# What should the slope-ratio test give for a pMOS transistor in moderate inversion?

I am checking a charge-based compact model of a pMOS transistor with a channel length of 180 nm. At fixed gate voltage I compute the drain current at two source-to-drain voltages, $I_1$ at $V_1$ and $I_2$ at $V_2>V_1$, and form the slope ratio

$$
S_R=\frac{(I_2+I_1)(V_2-V_1)}{(I_2-I_1)(V_2+V_1)} .
$$

Which values belong to weak and to strong inversion, and which value belongs to a normalized source charge $q_s=1$? My temperature is 300 K, and the two voltages are 40 mV and 60 mV.

---

## Answer

For your voltages the long-channel charge model gives $S_R=$ 1.570 at $q_s=1$. The weak-inversion limit is 2.947 and the strong-inversion limit is 1. The problems below derive these values.

### Conventions and premises

All terminal voltages are magnitudes. The coordinate $x$ runs from source to drain, and $V(x)$ is the hole quasi-Fermi potential at the source minus its value at $x$. It therefore rises from 0 to the source-to-drain voltage. The current $I$ is positive when holes flow from source to drain.

With the thermal voltage $v_t=k_BT/e$, write $v=V/v_t$. The hole charge per area is $Q=Q_0q$, where $Q_0=2nC_{ox}v_t$ contains the slope factor $n$ and the oxide capacitance per area $C_{ox}$. The subscripts $s$ and $d$ denote the source and drain ends.

The premises are:

1. Holes drift and diffuse in steady state with constant mobility $\mu$ in a channel of width $W$, so $I=\mu WQ\,dV/dx$ is the same at every $x$.
2. The charge obeys $2q+\ln q=v_p-v$, where $v_p$ is set by the gate and does not depend on the drain voltage.
3. $n$, $C_{ox}$ and the channel length $L$ are constant, and there is neither series resistance nor leakage.

The left side of premise 2 rises from $-\infty$ to $\infty$ as $q$ goes from 0 to $\infty$. Each $v$ thus has one positive $q$, and $q$ falls as $v$ rises.

Let the two normalized drain voltages be $v_1=m-h$ and $v_2=m+h$, with $0<h<m$. Then $(V_2-V_1)/(V_2+V_1)=h/m$. For any current $I=I_{spec}\,i$ with a prefactor independent of drain voltage,

$$
S_R=\frac{h}{m}\,\frac{i_2+i_1}{i_2-i_1}. \tag{1}
$$

### Problem 1: From charge to current

Find the current in terms of $q_s$ and $q_d$, and its slope with respect to the normalized drain voltage $v_d$.

**Solution.** Integrating premise 1 along the channel gives

$$
I=I_{spec}\,i,\qquad I_{spec}=\mu Q_0v_t\frac{W}{L},\qquad i=\int_0^{v_d}q\,dv .
$$

At fixed gate voltage, premise 2 gives $dv=-(2+1/q)\,dq$, hence $q\,dv=-(2q+1)\,dq$. Therefore

$$
i=\int_{q_d}^{q_s}(2q+1)\,dq=q_s^2+q_s-q_d^2-q_d . \tag{2}
$$

The source charge is fixed by the gate, so differentiating the integral over $v$ with respect to its upper limit gives

$$
\frac{di}{dv_d}=q_d . \tag{3}
$$

The channel length enters through $I_{spec}$ and cancels in equation (1).

### Problem 2: The weak-inversion value

Find $S_R$ for $q_s\to0$ at fixed $m$ and $h$.

**Solution.** Subtracting premise 2 at $v$ from premise 2 at the source gives

$$
2(q_s-q)+\ln\frac{q_s}{q}=v . \tag{4}
$$

Because $0<q\le q_s$, the first term vanishes as $q_s\to0$. Hence $q/q_s\to e^{-v}$ and $i/q_s\to1-e^{-v_d}$. The sum and difference of the two currents become

$$
\frac{i_2+i_1}{q_s}\to2\left(1-e^{-m}\cosh h\right),\qquad
\frac{i_2-i_1}{q_s}\to2e^{-m}\sinh h .
$$

Inserting them in equation (1) and multiplying numerator and denominator by $e^m$ gives

$$
S_R^{weak}=\frac{h\,(e^m-\cosh h)}{m\sinh h}. \tag{5}
$$

For $h\to0$, $\sinh h/h\to1$ and $\cosh h\to1$, so the value becomes $(e^m-1)/m$.

### Problem 3: The strong-inversion value

Find $S_R$ for $q_s\to\infty$ at fixed $m$ and $h$.

**Solution.** Both terms on the left of equation (4) are nonnegative. It follows that $0\le q_s-q\le v/2$. At fixed drain voltage, $q/q_s$ then tends to 1 everywhere in the channel, and $i/q_s\to v_d$. Equation (1) gives

$$
S_R^{strong}=\frac{h}{m}\,\frac{(m+h)+(m-h)}{(m+h)-(m-h)}=1 .
$$

This limit holds for every step with $0<h<m$. Since the drain voltage stays fixed while $q_s$ grows, it describes the linear region, not saturation.

### Problem 4: A small step at any inversion level

Find $S_R$ for $h\to0$ without assuming weak or strong inversion.

**Solution.** Let $q_d$ and $i$ belong to the midpoint $v_d=m$. As $h\to0$, $i_2+i_1\to2i$, while equation (3) gives $(i_2-i_1)/(2h)\to q_d$. Equations (1) and (2) then yield

$$
S_R^0=\frac{i}{m\,q_d}=\frac{q_s^2+q_s-q_d^2-q_d}{m\,q_d},\qquad
m=2(q_s-q_d)+\ln\frac{q_s}{q_d}. \tag{6}
$$

The second relation is equation (4) at the drain. It fixes $q_d$ once $q_s$ and $m$ are chosen.

### Problem 5: Between the two limits

Show that $S_R$ falls steadily as the gate drives the source charge upward at fixed $m$ and $h$.

**Solution.** Differentiating premise 2 with respect to $v_p$ at fixed $v$ gives $\partial\ln q/\partial v_p=1/(2q+1)$. For two channel voltages $u<w$,

$$
\frac{\partial}{\partial v_p}\ln\frac{q(u)}{q(w)}
=\frac1{2q(u)+1}-\frac1{2q(w)+1}<0, \tag{7}
$$

because $q(u)>q(w)$. The charge profile thus becomes flatter, in relative terms, as $v_p$ rises. Since $v_p=2q_s+\ln q_s$ increases with $q_s$, the same holds for rising $q_s$.

Now write equation (1) as

$$
S_R=\frac hm\left(1+2\,\frac{\int_0^{v_1}q\,dv}{\int_{v_1}^{v_2}q\,dv}\right)
$$

and divide both integrands by $q(v_1)$. By equation (7), the upper integral then falls with $q_s$ and the lower one rises. Hence $S_R$ falls from equation (5) to 1.

For the small-step value, $S_R^0=\frac1m\int_0^m[q(v)/q(m)]\,dv$. Its integrand falls with $q_s$ for every $v<m$, so $S_R^0$ falls from $(e^m-1)/m$ to 1.

### Problem 6: The sign of the finite-step correction

Does a finite step raise or lower the slope ratio relative to $S_R^0$ at the same midpoint?

**Solution.** Differentiating premise 2 twice at fixed $v_p$ gives

$$
\frac{dq}{dv}=-\frac{q}{2q+1}<0,\qquad
\frac{d^2q}{dv^2}=\frac{q}{(2q+1)^3}>0 .
$$

The first sign makes $i(v_d)$ concave, so $i_1+i_2<2i(m)$. The second makes $q(v)$ convex, so its integral from $m-h$ to $m+h$ exceeds $2h\,q(m)$. In equation (1) the numerator is therefore smaller, and the denominator larger, than the midpoint values used for $S_R^0$. A finite step lowers the result:

$$
S_R<S_R^0 .
$$

### Problem 7: Your pMOS transistor at $q_s=1$

Find the two currents and the slope ratio. For the current scale, take an assumed channel width of 1800 nm and an assumed specific current per square, $\mu Q_0v_t$, of 0.1 µA.

**Solution.** The thermal voltage is 25.85 mV, so

- $m=$ 1.934 and $h=$ 0.3868;
- $v_1=$ 1.547 and $v_2=$ 2.321.

At the source, $q_s=1$ gives $v_p=2$. Exponentiating premise 2 gives $2q\,e^{2q}=2e^{v_p-v}$, whose solution is

$$
q=\tfrac12W_0\!\left(2e^{v_p-v}\right),
$$

where $W_0$ is the principal branch of the Lambert function. Equation (2) then supplies the currents, with $I_{spec}=$ 1.00 µA:

| Drain voltage (mV) | $q_d$ | $i$ | $I$ (µA) |
|---|---|---|---|
| 40 | 0.5371 | 1.174 | 1.174 |
| 60 | 0.3560 | 1.517 | 1.517 |

Putting these currents and voltages into the definition gives

$$
S_R=\frac{(I_2+I_1)(V_2-V_1)}{(I_2-I_1)(V_2+V_1)},
$$

with the value **1.570**. The assumed width and specific current have canceled.

For the small-step value, the midpoint drain charge is $q_d=$ 0.4416. Equation (6) gives $S_R^0=$ 1.596, which is larger than the finite-step value, as Problem 6 requires.

Changing the gate voltage while keeping both drain voltages fixed gives this sequence:

| Source charge $q_s$ | $S_R$ with your step | $S_R^0$ at the same midpoint |
|---|---|---|
| $\to0$ | 2.947 | 3.060 |
| 0.1 | 2.708 | 2.807 |
| 1 | 1.570 | 1.596 |
| 10 | 1.049 | 1.051 |
| $\to\infty$ | 1 | 1 |

Both columns fall toward 1. For your test at $q_s=1$, the target under the stated premises is the finite-step value 1.570, since your two drain voltages have a finite separation.

The plot below shows both slope ratios against the source charge, with the drain voltages held at 40 mV and 60 mV and the temperature at 300 K. Your test at $q_s=1$ lies on the descent between the two limits, and the gap between the finite-step and small-step curves closes toward strong inversion.

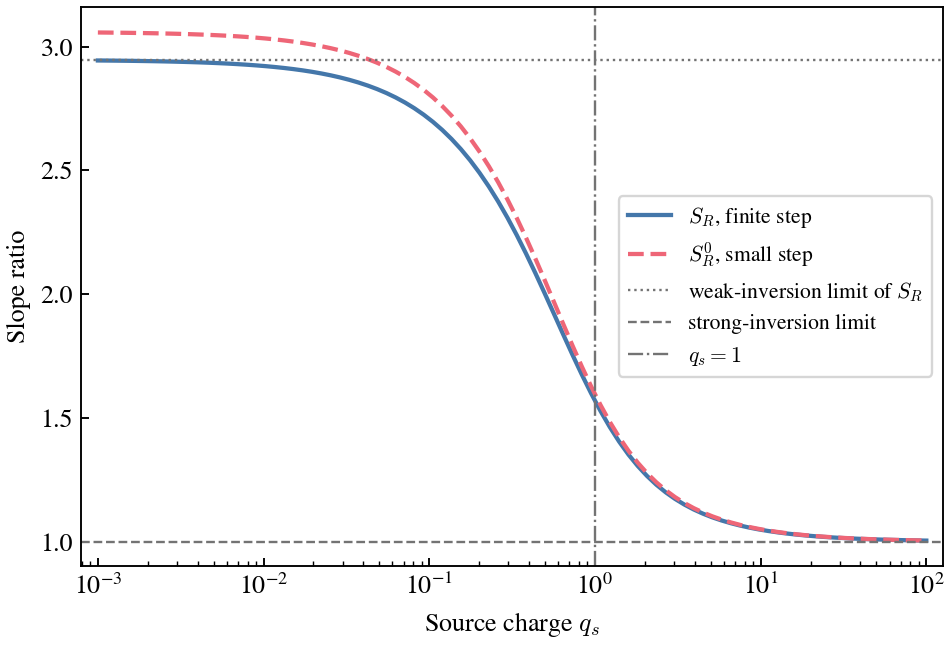

